Why does a barrier that rises with coverage make the uptake logarithmic in dose?

I am modelling the modification step of an atomic layer etch, Cl₂ on Si(100), after the first monolayer of chlorine is in place. Suppose that the barrier for further adsorption rises with the extra coverage θ as E₀ + wθ, and that site loss is slow. How does one get from there to

θ = (kT/w) ln(1 + w r₀t/kT),

and what is r₀ in terms of the gas pressure? From what dose on does a tenfold increase in dose add 2.303 kT/w to the coverage? And how slow does the loss of sites have to be? I would like to see every step, and a worked example.

Answer

With a barrier linear in θ, equal increments of coverage divide the adsorption rate by equal factors. The quantity that grows linearly with dose is then exp(wθ/kT), and θ is its logarithm. The derivation below obtains the rate from the gas flux, integrates it, finds the gain per tenfold dose, and then bounds the error made by leaving out site loss.

1. Conventions and premises

Coverage is counted in monolayers (ML), one monolayer being nₛ chlorine atoms per unit area. The clock starts when the first monolayer is complete, and θ is the chlorine taken up beyond it. The total coverage is therefore 1 + θ, and θ = 0 at t = 0. Since θ is a pure number, w is an energy and r₀ is an inverse time. Boltzmann's constant is k, and ln is the natural logarithm.

The model consists of five premises.

P1. The molecules arriving at the surface come from an ideal gas of Cl₂, of molecular mass m, with a Maxwell velocity distribution at pressure p and temperature T. The temperature is constant, and so is the pressure unless stated otherwise.

P2. The surface is uniform, so that the single number θ describes its state. The barrier met by an arriving molecule is E(θ) = E₀ + wθ, with constants E₀ ≥ 0 and w > 0.

P3. A molecule whose kinetic energy of motion along the surface normal exceeds E(θ) reacts with probability s₀ and adds two chlorine atoms to the surface. Every other molecule returns to the gas.

P4. The probability s₀ does not depend on θ: the filling of sites does not reduce the chance of finding a free one.

P5. Chlorine that has been taken up stays on the surface during the exposure.

P4 and P5 are the limit of no site loss and no chlorine loss. Section 6 relaxes both.

2. The rate equation

Let v be the velocity component toward the surface. By P1 the number density of molecules is n = p/kT, and v is distributed with the normalised density

g(v) = √(m/(2πkT)) exp(−mv²/(2kT)).

Molecules with velocity between v and v + dv strike unit area at the rate n v g(v) dv. Those that clear a barrier E have v > √(2E/m), so their flux is

J(E) = n ∫ v g(v) dv, with v from √(2E/m) to ∞.

Substitute ε = mv²/2, so that v dv = dε/m and ε runs from E to ∞. The integral of exp(−ε/kT) over that range is kT exp(−E/kT), which gives

J(E) = (nkT/m) √(m/(2πkT)) exp(−E/kT) = J₀ exp(−E/kT),

J₀ = p/√(2πmkT).   (1)

Here J₀ is the total flux of molecules on the surface, and the Boltzmann factor is the fraction of it that clears the barrier.

By P3 and P4, chlorine atoms are added at the rate 2s₀J(E) per unit area. By P5 none leave. The number of extra atoms per unit area is nₛθ, so with the barrier of P2

nₛ dθ/dt = 2s₀J₀ exp(−(E₀ + wθ)/kT).

The exponential factorises into a constant and a part that depends on θ. Define

r₀ = (2s₀J₀/nₛ) exp(−E₀/kT),   b = kT/w.   (2)

The rate equation becomes

dθ/dt = r₀ exp(−θ/b),   θ(0) = 0.   (3)

Thus r₀ is the uptake rate, in monolayers per unit time, at the moment the first monolayer is complete. The number b is the coverage that raises the barrier by kT and so lowers the rate by a factor e.

3. Integration

Introduce u = exp(θ/b). By the chain rule and (3),

du/dt = (1/b) exp(θ/b) dθ/dt = (1/b) exp(θ/b) r₀ exp(−θ/b) = r₀/b.

The right side is constant, and u = 1 at t = 0. With the time constant

τ = b/r₀ = kT/(w r₀),

the solution is u = 1 + t/τ. Taking the logarithm and multiplying by b gives

θ = b ln(1 + t/τ) = (kT/w) ln(1 + w r₀t/kT).   (4)

This is the required law. Every solution of (3) must obey the same equation for u with the same initial value, so (4) is the unique solution.

To express it in terms of dose, note from (1) and (2) that r₀ is proportional to p. The product D₀ = pτ is therefore independent of pressure:

D₀ = (b nₛ/(2s₀)) √(2πmkT) exp(E₀/kT).   (5)

The equation for u now reads du/dt = p/D₀. In this form it also holds for a pressure that varies in time, provided P1 holds at each instant. Define the dose D as the integral of p over time from t = 0, so that D = pt at constant pressure. Integration gives u = 1 + D/D₀, or

θ = b ln(1 + x),   x = D/D₀.   (6)

Under these premises, two pulses of different shape but equal dose leave the same coverage. At constant pressure x = t/τ.

4. Why the saturation is soft

For x < 1 the logarithm can be expanded, and at constant pressure

θ = b(x − x²/2 + …) = r₀t (1 − x/2 + …).

The uptake starts linearly, at a rate that does not contain w, because the barrier has not yet risen.

For large x, write 1 + x = x(1 + 1/x):

θ = b ln x + b ln(1 + 1/x).   (7)

Since 0 < ln(1 + y) < y for y > 0, the last term lies between 0 and b/x. A plot of θ against ln D therefore approaches a straight line of slope b, which extrapolates to θ = 0 at D = D₀. The slope gives w. The parameters s₀ and E₀ enter through D₀, so they shift the line along the dose axis without tilting it.

Differentiating (4), and inserting (6) into P2, gives the rate and the barrier:

dθ/dt = b/(t + τ),   E = E₀ + kT ln(1 + x).   (8)

The rate tends to zero, so the uptake slows down as a saturating one does. But it falls as 1/t, and the time integral of 1/t diverges, so under P1 to P5 the coverage reaches no plateau. This is the meaning of soft saturation.

The coverage is nevertheless insensitive to dose. For two doses D₂ > D₁ > 0, equation (6) gives

θ(D₂) − θ(D₁) = b ln[(D₀ + D₂)/(D₀ + D₁)] < b ln(D₂/D₁).

The inequality holds because adding the same positive amount to the numerator and denominator of a fraction greater than one makes it smaller. Two parts of a surface whose doses differ by a given factor thus differ in coverage by less than b times the logarithm of that factor.

5. The gain per tenfold dose

Let Δ be the coverage added when the dose goes from D to 10D. From (6),

Δ = b ln[(1 + 10x)/(1 + x)].   (9)

Its derivative is dΔ/dx = 9b/[(1 + x)(1 + 10x)], which is positive, so Δ rises steadily from zero at x = 0. To find its limit, use 10(1 + x)/(1 + 10x) = 1 + 9/(1 + 10x), which turns (9) into

Δ = b ln 10 − b ln[1 + 9/(1 + 10x)].

The subtracted term is positive and smaller than 9b/(1 + 10x). Hence Δ approaches its limit from below:

Δ → (kT/w) ln 10 = 2.303 kT/w   for D ≫ D₀.   (10)

By (8), the barrier then rises by kT ln 10 per decade of dose. That is the rise which makes the rate ten times smaller, so an exposure ten times longer adds the same coverage again.

To make D ≫ D₀ quantitative, require Δ to be at least a fraction 1 − δ of its limit, with 0 < δ < 1. By (9) this means (1 + 10x)/(1 + x) ≥ q, where q = 10^(1 − δ). Solving for x gives

x ≥ (q − 1)/(10 − q).   (11)

For δ = 0.01, the starting dose must be at least 38.5 D₀.

6. How slow site loss must be

Now replace P4 and P5 by two weaker premises, at constant pressure.

P4′. The surface can hold at most θₘ monolayers beyond the first. A molecule needs two free sites, and sites are occupied independently, so at extra coverage y the probability s₀ is multiplied by f(y) = (1 − y/θₘ)².

P5′. The extra chlorine leaves, by desorption or in etch products, with a constant first-order rate coefficient κ ≥ 0.

Call the extra coverage in this model φ, and keep θ for the logarithmic law (4). Then

dφ/dt = r₀ f(φ) exp(−φ/b) − κφ,   φ(0) = 0.   (12)

The right side is positive at φ = 0 and is not positive at φ = θₘ. So φ stays between these values, where f decreases from 1 to 0. With U = exp(φ/b), the chain rule gives

dU/dt = f(φ)/τ − (κφ/b) U.

For an upper bound, use f ≤ 1 and κφ ≥ 0. Then dU/dt ≤ 1/τ, so U ≤ 1 + t/τ, and therefore φ ≤ θ at all times.

For a lower bound, fix a time t at which θ(t) < θₘ. At every earlier time t′ we have φ(t′) ≤ θ(t′) ≤ θ(t). Define the constants f₁ = f(θ(t)) and λ = κθ(t)/b. Throughout the interval, f(φ) ≥ f₁ and κφ/b ≤ λ, so

dU/dt′ + λU ≥ f₁/τ.

Multiply by exp(λt′). The left side becomes the derivative of U exp(λt′), and the right side is still at least f₁/τ because exp(λt′) ≥ 1. Integrating from 0 to t gives

U(t) exp(λt) ≥ 1 + f₁t/τ ≥ f₁(1 + t/τ),

where the last step uses f₁ ≤ 1. Taking the logarithm and multiplying by b yields φ + κtθ ≥ θ + b ln f₁. Together with the upper bound,

0 ≤ θ − φ ≤ B,   B = −2b ln(1 − θ/θₘ) + κtθ.   (13)

Finally, divide by θ and use −ln(1 − y) ≤ y/(1 − y), valid for 0 ≤ y < 1, with y = θ/θₘ:

(θ − φ)/θ ≤ 2kT/[w(θₘ − θ)] + κt.   (14)

The logarithmic law therefore holds with a small relative error when the remaining capacity θₘ − θ is large compared with 2kT/w and the exposure is short compared with 1/κ. The first condition compares the two ways in which coverage slows the uptake: per unit of coverage, the barrier lowers the logarithm of the rate by w/kT, and site filling lowers it by 2/(θₘ − θ).

Since B increases with time, the differences θ − φ at t and at 10t both lie between 0 and B(10t), provided θ(10t) < θₘ. The gain per decade in this model thus differs from (9) by at most B(10t).

7. Numerical illustration

Take Cl₂, with m = 70.9 amu, at T = 300 K and p = 1 Pa, over a model Si(100) surface that already carries one monolayer. The surface parameters are assumed: nₛ = 7 × 10¹⁴ cm⁻², s₀ = 0.1, E₀ = 0.15 eV and w = 0.5 eV per monolayer. The results below are those of this model.

Equations (1), (2) and (5) give

J₀ = 1.81 × 10¹⁸ cm⁻² s⁻¹,
r₀ = 1.56 ML/s,
b = 0.0517 ML,
τ = 0.0332 s,
D₀ = 0.0332 Pa·s.

By (10), the limiting gain is 0.1191 ML per decade of dose, and the barrier rises by 59.5 meV per decade. Equation (6) gives the extra coverages, and (9) the gain over the preceding line:

t = 0.01 s:  θ = 0.0136 ML
t = 0.1 s:  θ = 0.0719 ML, gain 0.0583 ML
t = 1 s:  θ = 0.1778 ML, gain 0.1059 ML
t = 10 s:  θ = 0.2953 ML, gain 0.1175 ML
t = 100 s:  θ = 0.4142 ML, gain 0.1189 ML

By (11) with δ = 0.01, a decade that starts at or after 1.28 s yields at least the fraction 0.99 of the limiting gain. The last decade listed meets this condition. At its end the total coverage is 1.41 ML and the barrier has risen to 0.357 eV.

To include site loss, assume a capacity θₘ = 2 ML and a loss coefficient κ = 0.0001 s⁻¹. At t = 100 s, the two terms of (13) are 0.0240 ML from site filling and 0.0041 ML from chlorine loss, so B = 0.0281 ML. The coverage φ itself follows from separating the variables in (12),

t = ∫ dy/[r₀ f(y) exp(−y/b) − κy], with y from 0 to φ,

and solving numerically for the upper limit. This gives φ = 0.2824 ML at 10 s and φ = 0.3928 ML at 100 s. The latter lies 0.0214 ML below the logarithmic law, inside the bound B. The relative difference is 5.2 %, against the 7.5 % allowed by (14).

The extra coverage is plotted against exposure time on a logarithmic axis, at p = 1 Pa and T = 300 K with the surface parameters above. The law (4) approaches the straight line b ln(t/τ), which crosses zero at τ = 0.0332 s, and a decade that starts at or after the marked threshold of 1.28 s adds at least the fraction 0.99 of the limiting gain. The coverage φ, with θₘ = 2 ML and κ = 0.0001 s⁻¹, follows θ closely at first and falls gradually below it as the exposure lengthens.

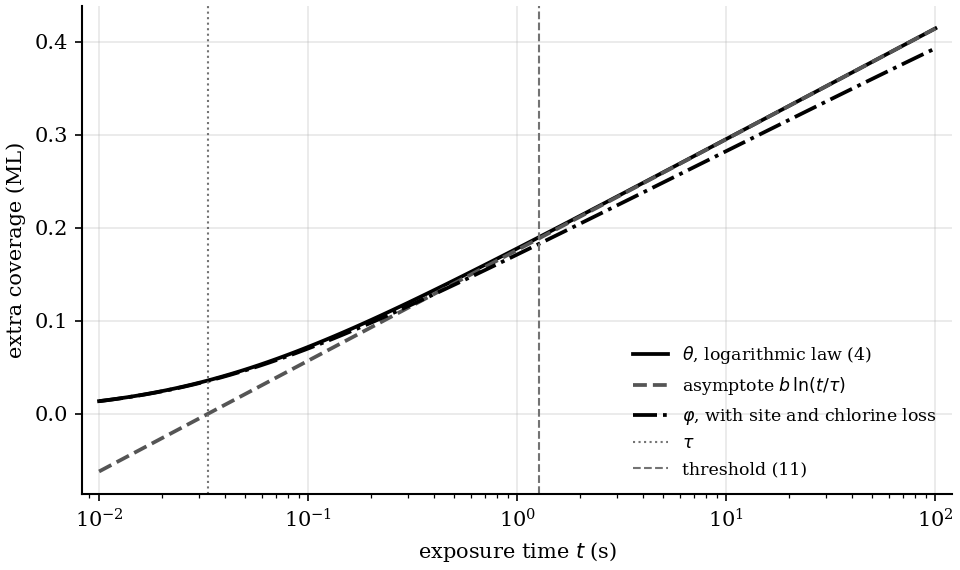

Lengthening the exposure from 10 s to 100 s thus adds 0.110 ML of chlorine with these losses and 0.119 ML without them, compared with the limit (kT/w) ln 10 = 0.119 ML.